# Sub-Nernstian pH response of an oxide particle: limits and scaling

The surface potential $\psi_0$ of an oxide particle follows the pH of a cleaning bath through a competition between two capacitances. One belongs to the proton-binding sites, the other to the electrical double layer. Their ratio fixes the slope $d\psi_0/d\mathrm{pH}$ as a fraction of the Nernst slope.

## Premises and derivation

The potential $\psi_0$ is measured relative to the bulk electrolyte, $q$ is the positive elementary charge, and $\ln$ is the natural logarithm. The surface charge per area $\sigma$ comes from protons alone and is in equilibrium with the bath. The ionic strength is held fixed while the pH changes.

The Boltzmann factor for protons gives the surface pH:

$$\mathrm{pH}_s=\mathrm{pH}+\frac{q\psi_0}{\ln(10)\,kT}.$$

Define the intrinsic buffer capacity $B$, in sites per area per unit of surface pH, and the differential double-layer capacitance per area $C$:

$$d\sigma=-qB\,d\mathrm{pH}_s,\qquad d\sigma=C\,d\psi_0 .$$

Equating the two expressions gives

$$C\,d\psi_0=-qB\left(d\mathrm{pH}+\frac{q\,d\psi_0}{\ln(10)\,kT}\right).$$

With $s=-d\psi_0/d\mathrm{pH}$ and the Nernst slope $s_N=\ln(10)\,kT/q$, this becomes

$$s=\frac{s_N}{1+C/C_B},\qquad C_B=\frac{q^2B}{\ln(10)\,kT}.$$

The Nernst slope is therefore approached when $C_B\gg C$. A large $B$ alone does not decide the matter: doubling both $B$ and $C$ leaves $s$ unchanged.

## Dimensional analysis

The slope depends on $q$, $kT$, $B$ and $C$. In the dimensions charge, energy and area, these are $Q$, $E$, $A^{-1}$ and $Q^2E^{-1}A^{-1}$. Four quantities in three independent dimensions leave one dimensionless group, so $qs/kT$ is a function of $q^2B/(kTC)$. Including the factor $\ln 10$ from the definition of pH, take the group as

$$\Lambda=\frac{C_B}{C}=\frac{q^2B}{\ln(10)\,kTC},\qquad \alpha=\frac{s}{s_N}=\frac{\Lambda}{1+\Lambda}.$$

The geometric series gives both limits:

$$\alpha=\Lambda-\Lambda^2+\dots\quad(\Lambda\ll1),\qquad \alpha=1-\frac1\Lambda+\dots\quad(\Lambda\gg1).$$

The crossover $\Lambda=1$ is the point of half the Nernst slope. In each row below, the other two of $B$, $C$ and $T$ are fixed.

| Parameter | Small value | Large value | Crossover |
|---|---|---|---|
| $B$ | $\frac{qB}{C}\left(1-\frac{B}{B^*}\right)$ | $s_N\left(1-\frac{B^*}{B}\right)$ | $B^*=\frac{\ln(10)\,kTC}{q^2}$ |
| $C$ | $s_N\left(1-\frac{C}{C_B}\right)$ | $\frac{qB}{C}\left(1-\frac{C_B}{C}\right)$ | $C=C_B$ |
| $T$ | $s_N\left(1-\frac{T}{T^*}\right)$ | $\frac{qB}{C}\left(1-\frac{T^*}{T}\right)$ | $T^*=\frac{q^2B}{\ln(10)\,kC}$ |

Differentiating $s$ gives the local scaling exponents between these limits:

$$\frac{\partial\ln s}{\partial\ln T}=\alpha,\qquad \frac{\partial\ln s}{\partial\ln B}=1-\alpha,\qquad \frac{\partial\ln s}{\partial\ln C}=-(1-\alpha).$$

## What sets the buffer capacity

Take $N$ amphoteric sites per area, each in one of the states MOH$_2^+$, MOH or MO$^-$. Let $pK_1$ and $pK_2$ belong to the loss of the first and second proton. Define $\Delta pK=pK_2-pK_1$, $\delta=10^{-\Delta pK/2}$ and $p=\mathrm{pH}_s-(pK_1+pK_2)/2$. The three states have relative weights $\delta\,10^{-p}$, 1 and $\delta\,10^{p}$, so

$$\sigma=qN\,\frac{\delta(10^{-p}-10^{p})}{1+\delta(10^{-p}+10^{p})}.$$

The charge vanishes at $p=0$. Differentiation there gives

$$B=\ln(10)\,N\,\frac{2\delta}{1+2\delta}.$$

For small $\delta$, $B\approx2\ln(10)N\delta(1-2\delta)$. For large $\delta$, $B\approx\ln(10)N[1-1/(2\delta)]$. The crossover is $2\delta=1$. Since $B$ is proportional to $N$, the site density has the same two slope regimes as $B$ itself.

## What sets the double-layer capacitance

Consider an isolated sphere of radius $a$ without interior charge, in a 1:1 electrolyte of point ions with number density $n$ per ion species and permittivity $\varepsilon$. At the point of zero charge the potentials vanish, so the linearised Poisson–Boltzmann equation gives the differential response. Its decaying solution is

$$\phi(r)=\psi_d\frac ar e^{-\kappa(r-a)},\qquad \kappa^2=\frac{2q^2n}{\varepsilon kT}.$$

From $\sigma=-\varepsilon\phi'(a)$ follows the diffuse-layer capacitance $C_D=\varepsilon(\kappa+1/a)$. A charge-free Stern layer, thin compared with $a$ and of fixed capacitance $C_S$ per area, adds the potential drop $\sigma/C_S$. Hence

$$\frac1C=\frac1{C_S}+\frac1{\varepsilon(\kappa+1/a)}.$$

The regimes of $C$ follow by expansion, with $\varepsilon$ fixed. Here $C_0$ is $C$ at $\kappa=0$, and $C_\infty$ is $C$ at $1/a=0$.

| Parameter | Small value | Large value |
|---|---|---|
| $C_S$ | $C_S(1-C_S/C_D)$ | $C_D(1-C_D/C_S)$ |
| $\kappa\propto\sqrt n$ | $C_0+\varepsilon\kappa\left(\frac{C_S}{C_S+\varepsilon/a}\right)^2$ | $C_S\left(1-\frac{C_S}{\varepsilon\kappa}\right)$ |
| $a$ | $C_S\left(1-\frac{C_Sa}{\varepsilon}\right)$ | $C_\infty+\frac{\varepsilon}{a}\left(\frac{C_S}{C_S+\varepsilon\kappa}\right)^2$ |

The small-$a$ entry is the formal limit at fixed $C_S$; its use also requires the Stern layer to remain thin compared with $a$.

Two crossovers occur along the salt axis. Curvature and screening contribute equally at $\kappa a=1$. The diffuse and Stern capacitances are equal at $\kappa=C_S/\varepsilon-1/a$, provided this is positive. Between them, for $1/a\ll\kappa\ll C_S/\varepsilon$, $C\approx\varepsilon\kappa$. If also $C\ll C_B$, the shortfall $1-\alpha\approx\varepsilon\kappa/C_B$ grows as the square root of the salt concentration.

A small change $\Delta C$ carries over to the slope as

$$\Delta s=-\frac{s^2}{qB}\,\Delta C .$$

## Numbers for a particle at pH 8 in dilute NaCl

A model amphoteric oxide particle represents the alumina particle. The bath is at 298 K and contains 1 mM NaCl, which sets the ionic strength. The following values are assumed:

- point of zero charge: pH 8
- site density: $N=$ 5 nm$^{-2}$
- $\Delta pK=$ 4
- particle radius: $a=$ 50 nm
- Stern capacitance: $C_S=$ 0.2 F/m²
- relative permittivity of the electrolyte: 78

The results belong to this model.

1. **Sites.** The buffer capacity is $B=$ 0.226 nm$^{-2}$ per pH unit, which gives $C_B=$ 0.612 F/m².
2. **Double layer.** The screening length is $1/\kappa=$ 9.59 nm. The diffuse capacitance is $C_D=$ 0.0859 F/m², and the series combination is $C=$ 0.0601 F/m².
3. **Slope.** The group is $\Lambda=$ 10.2, so $\alpha=$ 0.911. With $s_N=$ 59.1 mV per pH unit, the response is $d\psi_0/d\mathrm{pH}=-$53.8 mV per pH unit.
4. **Leading correction.** The large-$\Lambda$ form $1-1/\Lambda$ gives 0.902 for $\alpha$.

At this $C$, the crossover buffer capacity is $B^*=$ 0.0222 nm$^{-2}$ per pH unit. The model lies on the Nernstian side because $B>B^*$.

The plot below shows $\alpha$ against $\Lambda$, together with the leading limits $\alpha=\Lambda$ and $\alpha=1$, which meet at the crossover $\Lambda=1$. There the full result is half the value given by the limits. At the model's $\Lambda=$ 10.2, with 1 mM NaCl, the curve has flattened but still lies visibly below the Nernst limit.

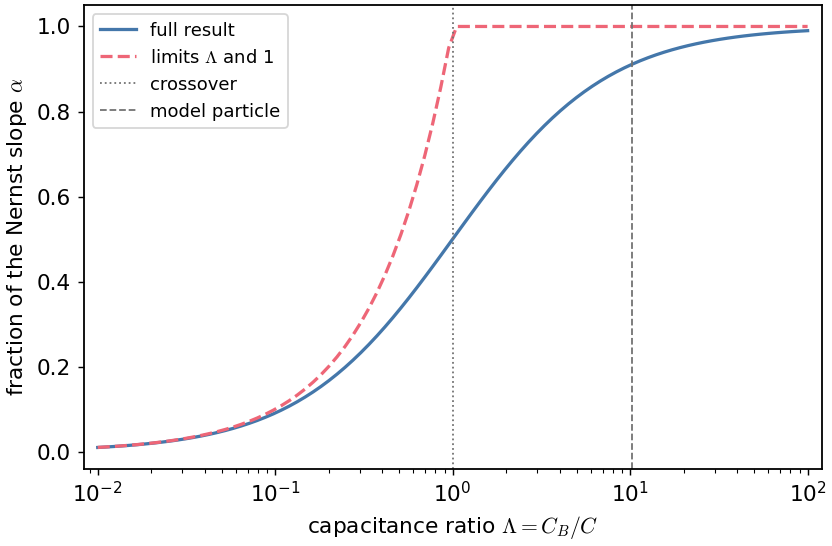

The salt crossovers are at 0.0368 mM for $\kappa a=1$ and 6.68 mM for $C_D=C_S$. The bath lies between them. Changing the salt concentration alone gives:

| NaCl (mM) | $C$ (F/m²) | $\alpha$ | $s$ (mV per pH unit) |
|---|---|---|---|
| 0.1 | 0.0309 | 0.952 | 56.3 |
| 1 | 0.0601 | 0.911 | 53.8 |
| 10 | 0.109 | 0.848 | 50.2 |
| 100 | 0.157 | 0.796 | 47.0 |

The formal high-salt limit is $\alpha=C_B/(C_B+C_S)=$ 0.754. The series connection keeps $C$ below $C_S$, and here $C_S<C_B$. Within the model, changing the salt concentration or particle radius therefore cannot bring the slope down to half the Nernst value. 